# Redundant rotations that change the state

The commutator formula for a redundant row of the electronic Hessian assumes that the generator leaves the reference state unchanged up to a phase. An active–active orbital rotation in a complete-active-space self-consistent-field (CASSCF) wave function need not do so. We derive the term that then appears and evaluate it for two electrons in two orbitals, CASSCF(2,2), in a model of stretched H₂.

## Conventions

The state space is finite-dimensional, $H$ is Hermitian, the reference $|0\rangle$ is normalized, and $\langle O\rangle$ means $\langle0|O|0\rangle$. The varied state is $e^{-X}|0\rangle$, where $X=\sum_P x_P P$ has real parameters $x_P$ and anti-Hermitian generators $P$. All generators stand in one exponential. The energy is

$$E(x)=\langle H\rangle+\langle[X,H]\rangle+\tfrac12\langle[X,[X,H]]\rangle+\dots$$

so the gradient and Hessian at $x=0$ are

$$g_P=\langle[P,H]\rangle,\qquad K_{PR}=\tfrac12\langle[P,[R,H]]+[R,[P,H]]\rangle. \tag{1}$$

The Jacobi identity $[P,[R,H]]=[[P,R],H]+[R,[P,H]]$ turns the Hessian into

$$K_{PR}=\tfrac12 g_{[P,R]}+\langle[R,[P,H]]\rangle. \tag{2}$$

Here $g_{[P,R]}$ is the gradient along the anti-Hermitian operator $[P,R]$.

## Where the assumption enters

Assume $R|0\rangle=i\rho|0\rangle$ with real $\rho$. Then $\langle0|R=i\rho\langle0|$, and $\langle[R,O]\rangle=0$ for any operator $O$. This fact is used twice. With $O=H$ it removes the gradient, whatever the Hamiltonian. With $O=[P,H]$ it removes the last term of (2):

$$g_R=0,\qquad K_{PR}=\tfrac12\langle[[P,R],H]\rangle=\tfrac12 g_{[P,R]}. \tag{3}$$

The row of $R$ thus consists of gradient elements. It vanishes when the gradient vanishes along every $[P,R]$, in particular at a stationary point of a generator set whose real span is closed under commutation. Stationarity is not necessary: for the global phase $R=i\,\mathbb{1}$, every commutator is zero.

## The correction

For a general generator, separate the phase from the change of state:

$$R|0\rangle=i\rho|0\rangle+|r\rangle,\qquad\langle0|r\rangle=0.$$

Anti-Hermiticity gives $\langle0|R=i\rho\langle0|-\langle r|$. For Hermitian $O$ the phase terms cancel, leaving

$$\langle[R,O]\rangle=-2\,\mathrm{Re}\langle r|O|0\rangle. \tag{4}$$

Both $H$ and $[P,H]$ are Hermitian. Hence $g_R=-2\,\mathrm{Re}\langle r|H|0\rangle$, and (2) becomes

$$K_{PR}=\tfrac12 g_{[P,R]}+\Delta_{PR},\qquad\Delta_{PR}=-2\,\mathrm{Re}\langle r|[P,H]|0\rangle. \tag{5}$$

For fixed $P$ the correction is linear in $|r\rangle$. No higher terms follow, because nothing was expanded in $|r\rangle$.

The correction can survive convergence. If $H|0\rangle=E_0|0\rangle$, every gradient vanishes and $[P,H]|0\rangle=-(H-E_0)P|0\rangle$, so

$$K_{PR}=\Delta_{PR}=2\,\mathrm{Re}\langle r|(H-E_0)P|0\rangle. \tag{6}$$

In particular, $K_{RR}=2\langle r|H-E_0|r\rangle$ is positive for a nondegenerate ground state and any nonzero $|r\rangle$.

## A model of stretched H₂

Take two orthonormal site orbitals $a$ and $b$, coupled by the one-electron matrix element $-t$. Two electrons on the same site repel with energy $U$. Both $t$ and $U$ are positive, and all other integrals are zero. Stretching is represented by lowering $t$ at fixed $U$.

The active orbitals are $\phi_1=(a+b)/\sqrt2$ and $\phi_2=(a-b)/\sqrt2$. Their rotation is generated by $R=\hat E_{21}-\hat E_{12}$, where the spin-summed excitation operator $\hat E_{pq}$ moves an electron from $\phi_q$ to $\phi_p$. In the singlet basis with spatial parts $\phi_1\phi_1$, $(\phi_1\phi_2+\phi_2\phi_1)/\sqrt2$ and $\phi_2\phi_2$,

$$H=\begin{pmatrix}U/2-2t&0&U/2\\0&U&0\\U/2&0&U/2+2t\end{pmatrix},\qquad R=\sqrt2\begin{pmatrix}0&-1&0\\1&0&-1\\0&1&0\end{pmatrix}.$$

Choose the reference and two states orthogonal to it as

$$|0\rangle=(\cos\theta,0,-\sin\theta)^T,\quad|s\rangle=(0,1,0)^T,\quad|d\rangle=(\sin\theta,0,\cos\theta)^T.$$

The configuration-interaction (CI) generators are $A=|s\rangle\langle0|-|0\rangle\langle s|$ and $B=|d\rangle\langle0|-|0\rangle\langle d|$. The parameter $x_B$ shifts $\theta$, so

$$E(\theta)=\tfrac U2-2t\cos2\theta-\tfrac U2\sin2\theta,\qquad g_B=\frac{dE}{d\theta}=D\sin(2\theta-2\theta_0),$$

with $D=\sqrt{U^2+16t^2}$ and $2\theta_0=\arctan(U/4t)$. At $\theta_0$ the reference is the ground state, with $E_0=(U-D)/2$.

Applying $R$ to the three states gives

$$R=\lambda A+\mu C,\qquad C=|d\rangle\langle s|-|s\rangle\langle d|,$$

$$\lambda=\sqrt2(\cos\theta+\sin\theta),\qquad\mu=\sqrt2(\cos\theta-\sin\theta).$$

Thus $\rho=0$ and $|r\rangle=\lambda|s\rangle$. The assumption requires $\lambda=0$, which selects the ionic state $(aa+bb)/\sqrt2$ at $\theta=-\pi/4$. The ground state, with $0<\theta_0<\pi/4$, violates it. Nevertheless $g_R=0$ at every $\theta$, because $\langle s|H|0\rangle=0$. A vanishing gradient therefore does not establish the assumption.

To evaluate (5), define $\omega=U-E(\theta)$. From $\langle s|A=\langle0|$, $\langle s|R=\lambda\langle0|-\mu\langle d|$ and $\langle d|H|0\rangle=-g_B/2$ we obtain

$$\langle s|[A,H]|0\rangle=-\omega,\qquad\langle s|[R,H]|0\rangle=-\lambda\omega+\tfrac12\mu g_B.$$

Together with $[A,R]=-\mu B$, these give

$$K_{AR}=-\tfrac12\mu g_B+2\lambda\omega,\qquad K_{RR}=2\lambda^2\omega-\lambda\mu g_B. \tag{7}$$

Equation (3) accounts for the first term of $K_{AR}$. The term $2\lambda\omega$ is $\Delta_{AR}$, and the whole of $K_{RR}$ is $\Delta_{RR}$.

## Size of the correction

At the minimum, $g_B=0$, $\lambda^2=2(1+U/D)$ and $\omega=(U+D)/2$. Equation (3) would make both elements of (7) zero, whereas

$$\Delta_{AR}=2\lambda\omega,\qquad\Delta_{RR}=\frac{2(U+D)^2}{D}=8U+\frac{2(D-U)^2}{D}.$$

The table uses an assumed $U$ of 12 eV and three assumed values of $t$, so its entries are properties of the model. Rotation parameters are in radians.

| $t$ (eV) | $\langle r\vert r\rangle=\lambda^2$ | $\omega$ (eV) | $\Delta_{AR}$ (eV) | $\Delta_{RR}$ (eV) |
|---|---|---|---|---|
| 3 | 3.414 | 14.49 | 53.5 | 98.9 |
| 1 | 3.897 | 12.32 | 48.7 | 96.1 |
| 0.3 | 3.990 | 12.03 | 48.1 | 96.0 |
| $\to0$ | 4 | 12.00 | 48.0 | 96.0 |

Stretching does not remove the correction. The element $\Delta_{RR}$ stays above $8U$, and $\langle r|r\rangle$ rises toward 4, the largest value that $\lambda^2+\mu^2=4$ permits.

For an unconverged reference, take $t$ = 1 eV and set $\theta$ below $\theta_0$ by 0.1 rad. Then $g_B$ = −2.51 eV. The gradient term of $K_{AR}$ is 0.648 eV and the correction is 47.1 eV, or 73 times as large.

The full elements (7) are compared with the predictions of (3) in the figure, for $-\pi/4\le\theta\le\pi/4$ at $U$ = 12 eV and $t$ = 1 eV. They agree at the left edge, where $\lambda=0$ and the assumption holds. At the minimum $\theta_0$ = 0.625 rad, (3) gives zero for both, whereas $K_{AR}$ = 48.7 eV and $K_{RR}$ = 96.1 eV.

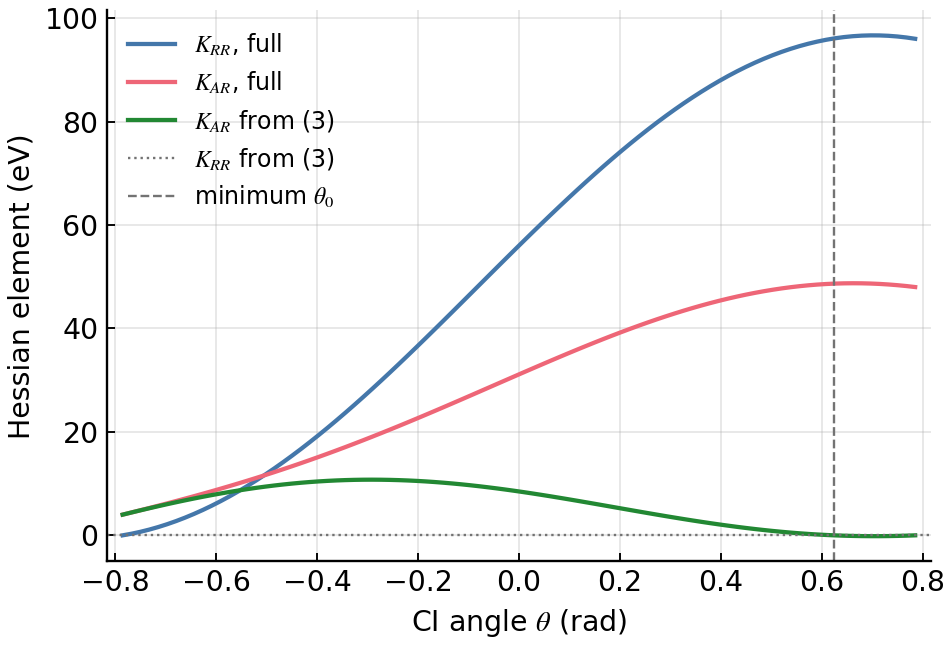

## What remains redundant

An active–active rotation maps a complete active space into itself. Hence $|r\rangle$ lies in that space, and $T=|r\rangle\langle0|-|0\rangle\langle r|$ is a CI generator. The difference $\tilde R=R-T$ satisfies $\tilde R|0\rangle=i\rho|0\rangle$, so (3) holds for $\tilde R$. By linearity,

$$g_R=g_T,\qquad K_{PR}=K_{PT}+\tfrac12 g_{[P,\tilde R]}.$$

Where the last gradient vanishes, the orbital row duplicates a CI row. In the model $T=\lambda A$, so at the minimum the row of $R$ is $\lambda$ times that of $A$.

To see the effect on an energy derivative, add a perturbation $\epsilon V$, where $V=n_a-n_b$ is the difference of the site occupations. It acts as $V|0\rangle=\mu|s\rangle$. At $\theta_0$, (4) and (6) give the energy through second order in $x$ and $\epsilon$:

$$E=E_0+\omega y^2-2\mu\epsilon y+Dx_B^2,\qquad y=x_A+\lambda x_R.$$

Minimization gives $x_B=0$ and $y=\mu\epsilon/\omega$, so

$$\left.\frac{d^2E}{d\epsilon^2}\right|_{\epsilon=0}=-\frac{2\mu^2}{\omega},$$

which is −0.0167 eV⁻¹ for $t$ = 1 eV. A displacement along $\tilde R$, with $(x_A,x_R)\propto(-\lambda,1)$, leaves $y$ and this derivative unchanged.

We may therefore set $x_R=0$ and delete the row and column of $R$. If we instead keep $x_R$ and fill its row with the zeros that (3) would predict, its response equation reads $0=2\lambda\mu\epsilon$, which has no solution for $t>0$ and $\epsilon\ne0$.